Dear colleague,

Any Slater determinant that is not orthogonal to a chosen reference equals, up to a factor, exp(T₁) acting on that reference, where T₁ is a single-excitation operator. This is Thouless's theorem. I will derive it for you, show that the amplitudes in T₁ measure the angles between two occupied spaces, and evaluate these angles for the Hartree–Fock and Kohn–Sham determinants of a model of LiH.

1. Premises and conventions

Take N electrons in a finite basis of M > N orthonormal spin orbitals φ_p. Their creation and annihilation operators obey c_p c†_q + c†_q c_p = δ_pq, while two creators, or two annihilators, anticommute. The reference is

|Φ⟩ = c†_1 c†_2 … c†_N |vac⟩,

with |vac⟩ the empty state. Indices i, j label its N occupied orbitals, a, b the V = M − N virtual ones, and p, q either kind. A dagger denotes the adjoint, and coefficients may be complex.

Any M × N matrix C defines a determinant whose orbitals are its columns:

|C⟩ = d†_1 d†_2 … d†_N |vac⟩,  d†_k = Σ_p C_pk c†_p.  (1)

Let |Ψ⟩ = |C⟩ be the determinant we wish to compare with |Φ⟩, and take its orbitals orthonormal. Split C into an upper N × N block A, holding the occupied rows, and a lower V × N block B, holding the virtual rows. Orthonormality reads

A†A + B†B = 1.  (2)

The reference itself has upper block 1 and lower block 0.

2. Two rules for determinants

Multiply out (1) and bring the creators of each term into ascending order. Terms with a repeated index vanish, and every reordering supplies the sign of its permutation. The coefficient of each ordered product is therefore the N × N minor of C formed from the corresponding rows.

Replacing C by CG, with G any N × N matrix, multiplies every minor by det G. The ordered products are orthonormal, so the overlap of two determinants is a sum of products of minors, which the Cauchy–Binet formula collects into one determinant. Thus

|CG⟩ = det G |C⟩,  ⟨C|C′⟩ = det(C†C′).  (3)

Neither rule needs orthonormal columns. With the reference on the left, the second gives

⟨Φ|Ψ⟩ = det A.  (4)

3. The orbitals of a non-orthogonal determinant

Suppose now that ⟨Φ|Ψ⟩ ≠ 0. By (4), A is invertible. The matrix D = CA⁻¹ has upper block 1 and lower block

t = BA⁻¹,

a V × N matrix whose element t_ai is the amplitude for the excitation i → a. The columns of D are the orbitals

φ′_i = φ_i + Σ_a t_ai φ_a.  (5)

They span the same space as the orbitals of Ψ, and the first rule in (3), applied to C = DA, gives

|Ψ⟩ = det A |D⟩.  (6)

If you mix the orbitals of Ψ among themselves with an invertible G, then t becomes BG(AG)⁻¹ = BA⁻¹ and is unchanged. For given reference orbitals, t is thus a property of the occupied space of Ψ.

4. The exponential

Define

T₁ = Σ_ai t_ai c†_a c_i.  (7)

Each application of T₁ moves one electron from the occupied to the virtual orbitals. Its powers beyond min(N, V) therefore vanish, and exp(T₁) is a finite sum.

The anticommutation rules give [c†_a c_i, c†_p] = δ_ip c†_a. Since no index is both occupied and virtual,

[T₁, c†_i] = Σ_a t_ai c†_a,  [T₁, c†_a] = 0.

The double commutator of T₁ with c†_i is then zero, and the Baker–Campbell–Hausdorff expansion stops after the first commutator:

exp(T₁) c†_i exp(−T₁) = c†_i + Σ_a t_ai c†_a.  (8)

The right side creates the orbital φ′_i of (5). Now apply exp(T₁) to |Φ⟩ and insert exp(−T₁) exp(T₁) = 1 after each creator. Every creator is transformed as in (8), and the last factor acts on the empty state, where exp(T₁)|vac⟩ = |vac⟩ because T₁|vac⟩ = 0. Hence exp(T₁)|Φ⟩ = |D⟩. With (4) and (6) we have the theorem:

|Ψ⟩ = ⟨Φ|Ψ⟩ exp(T₁)|Φ⟩.  (9)

The amplitudes are unique, because t_ai is the coefficient of c†_a c_i|Φ⟩ in exp(T₁)|Φ⟩ and is therefore fixed by Ψ. They also fix the higher excitations. For example, the term T₁²/2 gives the double excitation c†_a c_i c†_b c_j|Φ⟩, with i < j and a < b, the coefficient t_ai t_bj − t_aj t_bi.

Conversely, (8) shows that exp(T₁)|Φ⟩ is a determinant for any t, and (4) shows that its overlap with Φ is 1. A determinant therefore has the form (9) if and only if it is not orthogonal to the reference.

5. The norm

The blocks of D give D†D = 1 + t†t. The second rule in (3) then yields

⟨Φ|exp(T₁†) exp(T₁)|Φ⟩ = det(1 + t†t).  (10)

Since Ψ is normalized, taking the squared norm of (9) gives |⟨Φ|Ψ⟩|² = 1/det(1 + t†t).

6. The principal angles

Choose a unit orbital in each of the two occupied spaces so that the modulus of their overlap is as large as possible, and call it cos θ_1. Repeat within the parts of the two spaces orthogonal to the orbitals already chosen. This defines N principal angles θ_k between 0 and π/2. The overlap matrix of the two orthonormal sets of occupied orbitals is A, so by the variational characterization of singular values the cos θ_k are the singular values of A.

Insert B = tA into (2) to obtain A†(1 + t†t)A = 1. Multiplying by the inverse of A† on the left and of A on the right, and then inverting, gives

AA† = (1 + t†t)⁻¹.  (11)

Define the singular values σ_k of t as the non-negative square roots of the N eigenvalues of t†t, in ascending order; at most min(N, V) of them differ from zero. The eigenvalues of the two sides of (11) are cos²θ_k and 1/(1 + σ_k²). Therefore

σ_k = tan θ_k.  (12)

To see the rotations themselves, take orthonormal eigenvectors x_k of t†t. For σ_k > 0 set y_k = t x_k/σ_k. These vectors are orthonormal too, since (t x_k)†(t x_l) = σ_k² δ_kl. Let u_k be the occupied orbital with coefficients x_k, and w_k the virtual orbital with coefficients y_k. The column D x_k represents u_k + tan θ_k w_k, which after normalization is

v_k = cos θ_k u_k + sin θ_k w_k.  (13)

For σ_k = 0 take v_k = u_k. The v_k are an orthonormal basis of the occupied space of Ψ. You can thus reach Ψ from Φ by rotations in mutually orthogonal planes, each turning u_k toward w_k through θ_k. The exponential keeps the coefficient of u_k equal to 1, which stretches the rotated orbital by 1/cos θ_k and turns the sine into a tangent.

7. Consequences for overlaps and observables

Equations (10), (12) and (13) give the squared norm, the overlap, and the mean number n_out of electrons that Ψ places in the virtual orbitals of Φ:

det(1 + t†t) = Π_k 1/cos²θ_k,
|⟨Φ|Ψ⟩| = Π_k cos θ_k,
n_out = Σ_k sin²θ_k.  (14)

As an angle approaches π/2, the overlap goes to zero and a singular value of t diverges.

Expanding the determinant of the v_k, each factor either keeps u_k, with weight cos²θ_k, or replaces it by w_k, with weight sin²θ_k. The resulting determinants are orthonormal. The total weight of n-fold excitations in Ψ is therefore the coefficient of λⁿ in Π_k (cos²θ_k + λ sin²θ_k).

Next take a one-electron observable whose Hermitian matrix O has eigenvalues between o_min and o_max. Its expectation values in Φ and Ψ are Tr(OP) and Tr(OQ), where P and Q project onto the two occupied spaces. In the plane of u_k and w_k, equation (13) gives Q − P the rows (−sin²θ_k, sin θ_k cos θ_k) and (sin θ_k cos θ_k, sin²θ_k). This block has trace zero and determinant −sin²θ_k, so its eigenvalues are ±sin θ_k. Each plane contributes sin θ_k times a difference of two expectation values of O, whence

|⟨O⟩_Ψ − ⟨O⟩_Φ| ≤ (o_max − o_min) Σ_k sin θ_k.  (15)

For small angles this bound is of first order, whereas the overlap in (14) departs from 1 in second order.

8. Hartree–Fock versus Kohn–Sham in a model of LiH

Take three orthonormal spatial orbitals: a lithium core orbital, frozen and doubly occupied, and valence orbitals χ_H on hydrogen and χ_L on lithium. Then N = 4, M = 6 and V = 2. With s labelling spin and n = c†c, let the two valence electrons have the Hamiltonian

Ĥ = Δ(n_L↑ + n_L↓) − β Σ_s (c†_Hs c_Ls + c†_Ls c_Hs) + U(n_H↑ n_H↓ + n_L↑ n_L↓).

I assume a site-energy difference Δ = 5 eV, a hopping energy β = 2 eV and an on-site repulsion U = 6 eV. All the numbers below belong to this model.

For the reference take the restricted Hartree–Fock determinant, with both valence electrons in cos α χ_H + sin α χ_L and 0 ≤ α ≤ π/2. A relative phase between the two terms would raise the hopping energy, so real coefficients suffice. With z = cos 2α, the hydrogen occupation is 1 + z and the valence energy is

E(z) = Δ(1 − z) − 2β√(1 − z²) + U(1 + z²)/2.

This function is strictly convex, and its minimum satisfies

2βz/√(1 − z²) + Uz = Δ.  (16)

The root is z_HF = 0.4742, so α_HF = 30.85°.

Define the Kohn–Sham determinant as the ground state of a non-interacting model with the same hopping, whose site-energy difference Δ_s is chosen to reproduce the site occupations of the interacting ground state. To find these, use the three singlets with both electrons on H, one on each atom, and both on Li. In this order the matrix of Ĥ has the rows

(U, −√2 β, 0),
(−√2 β, Δ, −√2 β),
(0, −√2 β, U + 2Δ).

Its lowest eigenvalue, E₀ = 2.272 eV, lies below the triplet energy Δ. The first and last rows give the coefficients of the two ionic singlets relative to the covalent one:

r_H = √2 β/(U − E₀),  r_L = √2 β/(U + 2Δ − E₀).

The hydrogen occupation is then 1 + z_KS, with

z_KS = (r_H² − r_L²)/(1 + r_H² + r_L²) = 0.3295.

Equation (16) with U = 0 and z = z_KS gives Δ_s = 1.40 eV, and the Kohn–Sham orbital has α_KS = 35.38°.

Choose the Hartree–Fock virtual orbital as −sin α_HF χ_H + cos α_HF χ_L, and put θ = α_KS − α_HF. For each spin, with the occupied orbitals ordered as core and valence,

A = diag(1, cos θ),  B = (0, sin θ),  t = (0, tan θ).

Two of the four principal angles are zero, for the core, and the other two equal θ = 4.54°. The results are:

Non-zero singular values of t, tan θ: 0.0793
Squared norm of exp(T₁)|Φ⟩, (1 + tan²θ)²: 1.0126
Overlap of the two determinants, cos²θ: 0.9937
Weight of the reference in Ψ, cos⁴θ: 0.9875
Weight of single excitations, 2 sin²θ cos²θ: 0.0124
Weight of the double excitation, sin⁴θ: 3.91 × 10⁻⁵
Electrons in the virtual orbitals, 2 sin²θ: 0.0125

The hydrogen occupation has one-electron eigenvalues 0 and 1, so (15) limits its change to 2 sin θ = 0.158. The actual difference is z_HF − z_KS = 0.145. In this model you therefore have two determinants whose overlap falls short of 1 by less than a hundredth, while their charges on hydrogen differ by more than a tenth of an electron.

The charge difference z_HF − z_KS stays close below its bound 2 sin θ as the repulsion grows, while the overlap deficit 1 − ⟨Φ|Ψ⟩ = sin²θ, being of second order in θ, remains far smaller. The figure shows you all three against U at fixed Δ = 5 eV and β = 2 eV, with the value used above, U = 6 eV, marked. They vanish at U = 0, where the two determinants coincide.

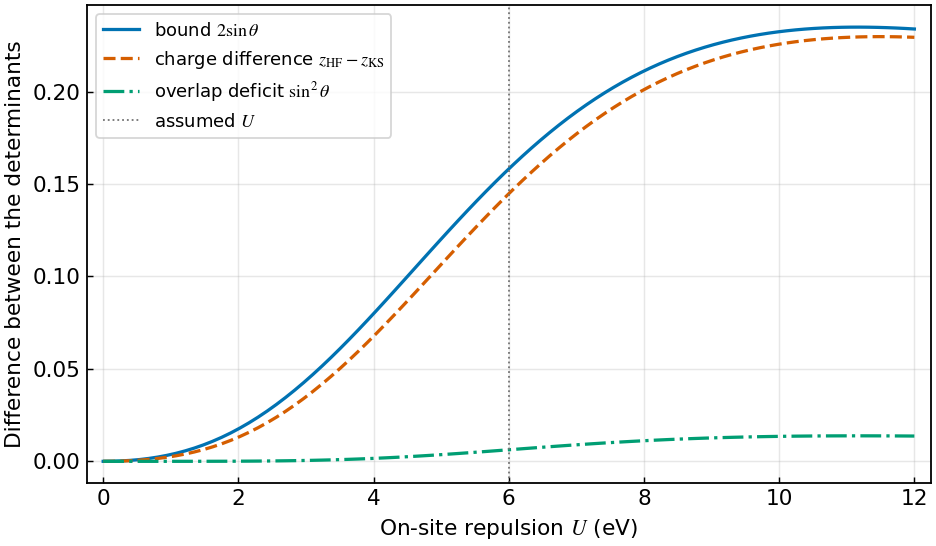

With best wishes